Dear colleague,

The six plane stiffnesses of a membrane change when you turn your axes, although the membrane does not. Five combinations of them stay fixed under rotation and determine the stiffness up to the orientation of the sample. I derive them below, obtain the symmetry conditions, and then compute them for a silicon (110) membrane.

\textbf{Premises and conventions.} The membrane is linear elastic and homogeneous, with an energy density $w$ quadratic in the in-plane strain $\varepsilon_{ij}$. The plane stiffness $C_{ijkl}$ therefore has the symmetries $C_{ijkl}=C_{jikl}=C_{klij}$. I use the contracted indices $11\to1$, $22\to2$, $12\to6$, with engineering shear strain $\varepsilon_6=2\varepsilon_{12}$. Thus $C_{66}=C_{1212}$, $C_{16}=C_{1112}$, $C_{26}=C_{2212}$, and
\begin{equation}
\begin{aligned}
2w={}&C_{11}\varepsilon_{11}^2+C_{22}\varepsilon_{22}^2+2C_{12}\varepsilon_{11}\varepsilon_{22}+4C_{66}\varepsilon_{12}^2\\
&+4C_{16}\varepsilon_{11}\varepsilon_{12}+4C_{26}\varepsilon_{22}\varepsilon_{12}.
\end{aligned}
\label{energy}
\end{equation}
A positive angle $\theta$ turns the axes from $x_1$ towards $x_2$. Primes denote components in the turned axes.

\textbf{Strain variables that rotate simply.} Replace the three strain components by one real and one complex number,
\begin{equation}
e=\varepsilon_{11}+\varepsilon_{22},\qquad d=p+iq=\varepsilon_{11}-\varepsilon_{22}+2i\varepsilon_{12}.
\label{ed}
\end{equation}
For the strain $\varepsilon_{ij}=n_in_j$, with $n$ a unit vector at angle $\varphi$, these are $e=1$ and $d=\cos2\varphi+i\sin2\varphi=e^{2i\varphi}$. In the turned axes the same vector has angle $\varphi-\theta$. Tensors of the form $n_in_j$ span the symmetric plane tensors, and $e$ and $d$ are linear in the strain. Hence for any strain
\begin{equation}
e'=e,\qquad d'=e^{-2i\theta}d.
\label{rotstrain}
\end{equation}

\textbf{The energy in these variables.} From \eqref{ed}, $\varepsilon_{11}=(e+p)/2$, $\varepsilon_{22}=(e-p)/2$ and $\varepsilon_{12}=q/2$. Insertion in \eqref{energy} gives
\begin{equation}
\begin{aligned}
2w={}&\tfrac14(C_{11}+2C_{12}+C_{22})e^2\\
&+e\left[\tfrac12(C_{11}-C_{22})p+(C_{16}+C_{26})q\right]\\
&+\tfrac14(C_{11}-2C_{12}+C_{22})p^2+C_{66}q^2+(C_{16}-C_{26})pq.
\end{aligned}
\label{epq}
\end{equation}
The last line becomes a sum of terms with definite rotation behaviour through
\begin{equation}
p^2=\tfrac12\left(|d|^2+\mathrm{Re}\,d^2\right),\quad
q^2=\tfrac12\left(|d|^2-\mathrm{Re}\,d^2\right),\quad
pq=\tfrac12\,\mathrm{Im}\,d^2.
\end{equation}
Now define two real numbers $T_0,T_1$ and two complex numbers $z_0,z_1$:
\begin{equation}
\begin{aligned}
8T_0&=C_{11}-2C_{12}+4C_{66}+C_{22},\\
8T_1&=C_{11}+2C_{12}+C_{22},\\
8z_0=8R_0e^{4i\Phi_0}&=C_{11}-2C_{12}-4C_{66}+C_{22}+4i(C_{16}-C_{26}),\\
8z_1=8R_1e^{2i\Phi_1}&=C_{11}-C_{22}+2i(C_{16}+C_{26}),
\end{aligned}
\label{polar}
\end{equation}
with $R_0\ge0$ and $R_1\ge0$. The coefficient of $e^2$ in \eqref{epq} is $2T_1$, and that of $|d|^2$ is $T_0$. For complex numbers $z$ and $u$, $\mathrm{Re}(z^*u)=\mathrm{Re}\,z\,\mathrm{Re}\,u+\mathrm{Im}\,z\,\mathrm{Im}\,u$. The remaining terms therefore combine to give
\begin{equation}
2w=2T_1e^2+T_0|d|^2+4e\,\mathrm{Re}(z_1^*d)+\mathrm{Re}(z_0^*d^2).
\label{key}
\end{equation}
Since $e$, $p$ and $q$ are independent real variables, the energy function fixes $T_0,T_1,z_0,z_1$ uniquely.

\textbf{Rotation of the axes.} The energy of a given strain does not depend on the axes. Insert $d=e^{2i\theta}d'$ from \eqref{rotstrain} into \eqref{key}. The first two terms keep their form. In the other two,
\begin{equation}
z_1^*d=(z_1e^{-2i\theta})^*d',\qquad z_0^*d^2=(z_0e^{-4i\theta})^*d'^2.
\end{equation}
By the uniqueness of the coefficients,
\begin{equation}
T_0'=T_0,\quad T_1'=T_1,\quad z_0'=e^{-4i\theta}z_0,\quad z_1'=e^{-2i\theta}z_1.
\label{rotation}
\end{equation}
The moduli $R_0$ and $R_1$ are thus invariant, while both polar angles shift by the same amount:
\begin{equation}
\Phi_0'=\Phi_0-\theta,\qquad \Phi_1'=\Phi_1-\theta.
\end{equation}
Their difference is the fifth invariant. Definition \eqref{polar} fixes $\Phi_0$ modulo $\pi/2$ and $\Phi_1$ modulo $\pi$, so $\Phi_0-\Phi_1$ is fixed modulo $\pi/2$. It is defined when $R_0R_1\ne0$. A form free of this ambiguity is
\begin{equation}
z_0(z_1^*)^2=R_0R_1^2e^{4i(\Phi_0-\Phi_1)}.
\end{equation}

\textbf{Why these five suffice.} First, \eqref{polar} can be inverted. Its sums and differences give
\begin{equation}
\begin{aligned}
C_{11}&=T_0+2T_1+R_0\cos4\Phi_0+4R_1\cos2\Phi_1,\\
C_{22}&=T_0+2T_1+R_0\cos4\Phi_0-4R_1\cos2\Phi_1,\\
C_{12}&=-T_0+2T_1-R_0\cos4\Phi_0,\\
C_{66}&=T_0-R_0\cos4\Phi_0,\\
C_{16}&=R_0\sin4\Phi_0+2R_1\sin2\Phi_1,\\
C_{26}&=-R_0\sin4\Phi_0+2R_1\sin2\Phi_1.
\end{aligned}
\label{inverse}
\end{equation}
The set $(T_0,T_1,z_0,z_1)$ therefore carries the same information as the six stiffnesses.

Now take two membranes with equal $T_0,T_1,R_0,R_1$ and, when $R_0R_1\ne0$, equal $\Phi_0-\Phi_1$ modulo $\pi/2$. Suppose first that $R_0R_1\ne0$. Turn the axes on the first membrane until its $\Phi_1$ equals that of the second. Their values of $z_1$ now agree. Since the angle differences agree modulo $\pi/2$, the values of $\Phi_0$ also agree modulo $\pi/2$, and so do the values of $z_0$. By \eqref{inverse} all six stiffnesses coincide. If one modulus vanishes, a rotation that aligns the other complex number suffices. If both vanish, no rotation is needed. Equality of the invariants is therefore equivalent to equality of the membranes' stiffness tensors up to a rotation in the plane.

\textbf{Mirror lines and orthotropy.} I call the plane stiffness orthotropic if reflection in some line of the plane leaves it unchanged. Let that line have angle $\alpha$. Reflection sends a vector at $\varphi$ to $2\alpha-\varphi$. The argument that led to \eqref{rotstrain} then gives $e\to e$ and $d\to e^{4i\alpha}d^*$. Put this in \eqref{key} and use $\mathrm{Re}\,u=\mathrm{Re}\,u^*$. The reflected stiffness has
\begin{equation}
z_1\to e^{4i\alpha}z_1^*,\qquad z_0\to e^{8i\alpha}z_0^*,
\label{mirror}
\end{equation}
with $T_0$ and $T_1$ unchanged. Reflection therefore reverses the sign of $\Phi_0-\Phi_1$: the sign records handedness when the stiffness has no mirror line.

The stiffness is unchanged when both complex numbers in \eqref{mirror} return to themselves. This requires
\begin{equation}
\begin{aligned}
R_1=0\quad&\text{or}\quad \alpha=\Phi_1+m\pi/2,\\
R_0=0\quad&\text{or}\quad \alpha=\Phi_0+n\pi/4,
\end{aligned}
\label{lines}
\end{equation}
with integers $m,n$. If either modulus vanishes, the other line of \eqref{lines} supplies a suitable $\alpha$. If neither vanishes, both values of $\alpha$ must agree, so $\Phi_0-\Phi_1=(2m-n)\pi/4$. Any integer $k$ can be written as $2m-n$, by taking $m=0$ and $n=-k$. Orthotropy is consequently equivalent to
\begin{equation}
R_0=0\quad\text{or}\quad R_1=0\quad\text{or}\quad \Phi_0-\Phi_1=k\frac{\pi}{4}.
\label{ortho}
\end{equation}
The three cases together read $R_0R_1^2\sin4(\Phi_0-\Phi_1)=0$. Because the difference is defined modulo $\pi/2$, the last case in \eqref{ortho} contains two classes when $R_0R_1\ne0$: even $k$ and odd $k$.

\textbf{Square symmetry and isotropy.} Put $\theta=\pi/2$ in \eqref{rotation}. A quarter turn leaves $z_0$ unchanged and sends $z_1$ to $-z_1$. The stiffness has square symmetry if and only if
\begin{equation}
R_1=0.
\end{equation}
For arbitrary $\theta$, \eqref{rotation} leaves the stiffness unchanged if and only if $R_0=R_1=0$. This is plane isotropy.

\textbf{Directional stiffness.} Impose unit extension along a direction at angle $\theta$, with zero transverse and shear strain in the plane. Then $e=1$ and $d=e^{2i\theta}$. The stiffness for this strain is $C_{11}'(\theta)=2w$, and \eqref{key} gives
\begin{equation}
C_{11}'(\theta)=T_0+2T_1+R_0\cos4(\Phi_0-\theta)+4R_1\cos2(\Phi_1-\theta).
\label{direction}
\end{equation}

\textbf{From cubic silicon to a (110) membrane.} Let lower-case $c_{11},c_{12},c_{44}$ be the bulk constants in the cube axes. Choose $x_1$ along $[001]$, $x_2$ along $[1\bar10]$, and the normal $x_3$ along $[110]$. The cubic energy density is
\begin{equation}
\begin{aligned}
2W={}&c_{11}(\varepsilon_{xx}^2+\varepsilon_{yy}^2+\varepsilon_{zz}^2)
+2c_{12}(\varepsilon_{xx}\varepsilon_{yy}+\varepsilon_{yy}\varepsilon_{zz}+\varepsilon_{zz}\varepsilon_{xx})\\
&+4c_{44}(\varepsilon_{xy}^2+\varepsilon_{yz}^2+\varepsilon_{zx}^2).
\end{aligned}
\end{equation}
The unit vectors along the cube axes are $\hat x=(\hat x_2+\hat x_3)/\sqrt2$, $\hat y=(\hat x_3-\hat x_2)/\sqrt2$ and $\hat z=\hat x_1$. The strains become
\begin{equation}
\begin{aligned}
\varepsilon_{xx}&=\tfrac12(\varepsilon_{22}+\varepsilon_{33})+\varepsilon_{23},&
\varepsilon_{yy}&=\tfrac12(\varepsilon_{22}+\varepsilon_{33})-\varepsilon_{23},\\
\varepsilon_{zz}&=\varepsilon_{11},&
\varepsilon_{xy}&=\tfrac12(\varepsilon_{33}-\varepsilon_{22}),\\
\varepsilon_{zx}&=(\varepsilon_{13}+\varepsilon_{12})/\sqrt2,&
\varepsilon_{yz}&=(\varepsilon_{13}-\varepsilon_{12})/\sqrt2.
\end{aligned}
\end{equation}
With the abbreviations
\begin{equation}
\kappa=\tfrac12(c_{11}+c_{12})+c_{44},\qquad \lambda=\tfrac12(c_{11}+c_{12})-c_{44},
\end{equation}
substitution yields
\begin{equation}
\begin{aligned}
2W={}&c_{11}\varepsilon_{11}^2+2c_{12}\varepsilon_{11}(\varepsilon_{22}+\varepsilon_{33})+\kappa(\varepsilon_{22}^2+\varepsilon_{33}^2)+2\lambda\varepsilon_{22}\varepsilon_{33}\\
&+4c_{44}(\varepsilon_{12}^2+\varepsilon_{13}^2)+2(c_{11}-c_{12})\varepsilon_{23}^2.
\end{aligned}
\label{bulk}
\end{equation}
Plane stress means $\sigma_{13}=\sigma_{23}=\sigma_{33}=0$. In \eqref{bulk} the transverse shears $\varepsilon_{13}$ and $\varepsilon_{23}$ are uncoupled from the other strains. Their coefficients are positive for the data below, so zero transverse shear stress makes both strains vanish. The normal stress condition is
\begin{equation}
\sigma_{33}=c_{12}\varepsilon_{11}+\lambda\varepsilon_{22}+\kappa\varepsilon_{33}=0,
\qquad
\varepsilon_{33}=-\frac{c_{12}\varepsilon_{11}+\lambda\varepsilon_{22}}{\kappa}.
\end{equation}
Substitution in \eqref{bulk} subtracts $(c_{12}\varepsilon_{11}+\lambda\varepsilon_{22})^2/\kappa$ from the terms without $\varepsilon_{33}$. Comparison with \eqref{energy} gives
\begin{equation}
\begin{gathered}
C_{11}=c_{11}-\frac{c_{12}^2}{\kappa},\qquad
C_{12}=c_{12}\left(1-\frac{\lambda}{\kappa}\right),\\
C_{22}=\kappa-\frac{\lambda^2}{\kappa},\qquad
C_{66}=c_{44},\qquad C_{16}=C_{26}=0.
\end{gathered}
\label{reduced}
\end{equation}

\textbf{Numerical illustration.} The compiled values for silicon are $c_{11}=165.64$ GPa, $c_{12}=63.94$ GPa and $c_{44}=79.51$ GPa (Oses 2018, temperature not stated). Equation \eqref{reduced} turns them into
\begin{equation}
\begin{aligned}
C_{11}&=144.6\ \mathrm{GPa},& C_{22}&=187.9\ \mathrm{GPa},\\
C_{12}&=52.33\ \mathrm{GPa},& C_{66}&=79.51\ \mathrm{GPa}.
\end{aligned}
\end{equation}
Definition \eqref{polar} then gives $z_0=-11.28$ GPa and $z_1=-5.412$ GPa. Both are real and negative, so $4\Phi_0=\pi$ and $2\Phi_1=\pi$, up to multiples of $2\pi$. The five invariants are
\begin{equation}
\begin{gathered}
T_0=68.23\ \mathrm{GPa},\qquad T_1=54.64\ \mathrm{GPa},\\
R_0=11.28\ \mathrm{GPa},\qquad R_1=5.412\ \mathrm{GPa},\\
\Phi_0-\Phi_1=\frac{\pi}{4}-\frac{\pi}{2}\equiv\frac{\pi}{4}\pmod{\pi/2}.
\end{gathered}
\end{equation}
The membrane is orthotropic with odd $k$, and $R_1\ne0$ excludes square symmetry.

These invariants also locate the stiffest direction in the sense of \eqref{direction}. Measure $\theta$ from $[001]$ towards $[1\bar10]$ and set $x=\cos2\theta$. With $\Phi_0=\pi/4$ and $\Phi_1=\pi/2$,
\begin{equation}
C_{11}'=T_0+2T_1+R_0-2R_0x^2-4R_1x,\qquad -1\le x\le1.
\end{equation}
This parabola opens downwards and has its vertex at $x=-R_1/R_0$. Here $R_1<R_0$, so the vertex lies inside the interval and gives the maximum:
\begin{equation}
\begin{aligned}
\theta_{\max}&=\tfrac12\arccos\left(-\frac{R_1}{R_0}\right)=59.3^\circ,\\
C_{11}'(\theta_{\max})&=T_0+2T_1+R_0+\frac{2R_1^2}{R_0}=194.0\ \mathrm{GPa}.
\end{aligned}
\end{equation}
Reflection in the $[001]$ axis gives an equivalent direction at $-\theta_{\max}$. The direction $[1\bar11]$ lies at $\arctan\sqrt2=54.7^\circ$, so the plane-stress maximum is turned away from it towards $[1\bar10]$. The minimum of the downward parabola lies at an end of the interval. Since the value at $x=1$ is lower than that at $x=-1$ by $8R_1$, the minimum is along $[001]$, where $C_{11}'=144.6$ GPa.

The directional stiffness $C_{11}'(\theta)$ of the silicon (110) membrane is plotted from $[001]$ at $\theta=0$ to $[1\bar10]$ at a quarter turn, with the bulk constants fixed at $c_{11}=165.64$ GPa, $c_{12}=63.94$ GPa and $c_{44}=79.51$ GPa. It rises from its minimum along $[001]$ to a broad maximum at $\theta_{\max}$, then falls slightly towards $[1\bar10]$. Along $[1\bar11]$ it is only 0.48 GPa below the maximum.

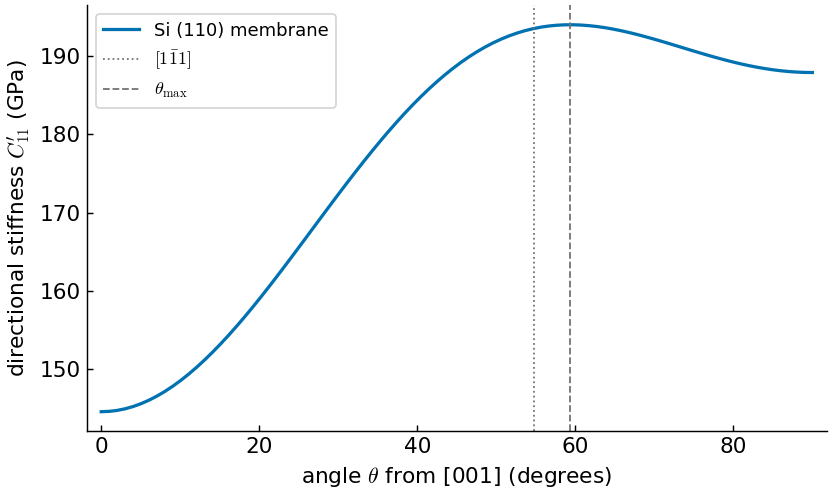

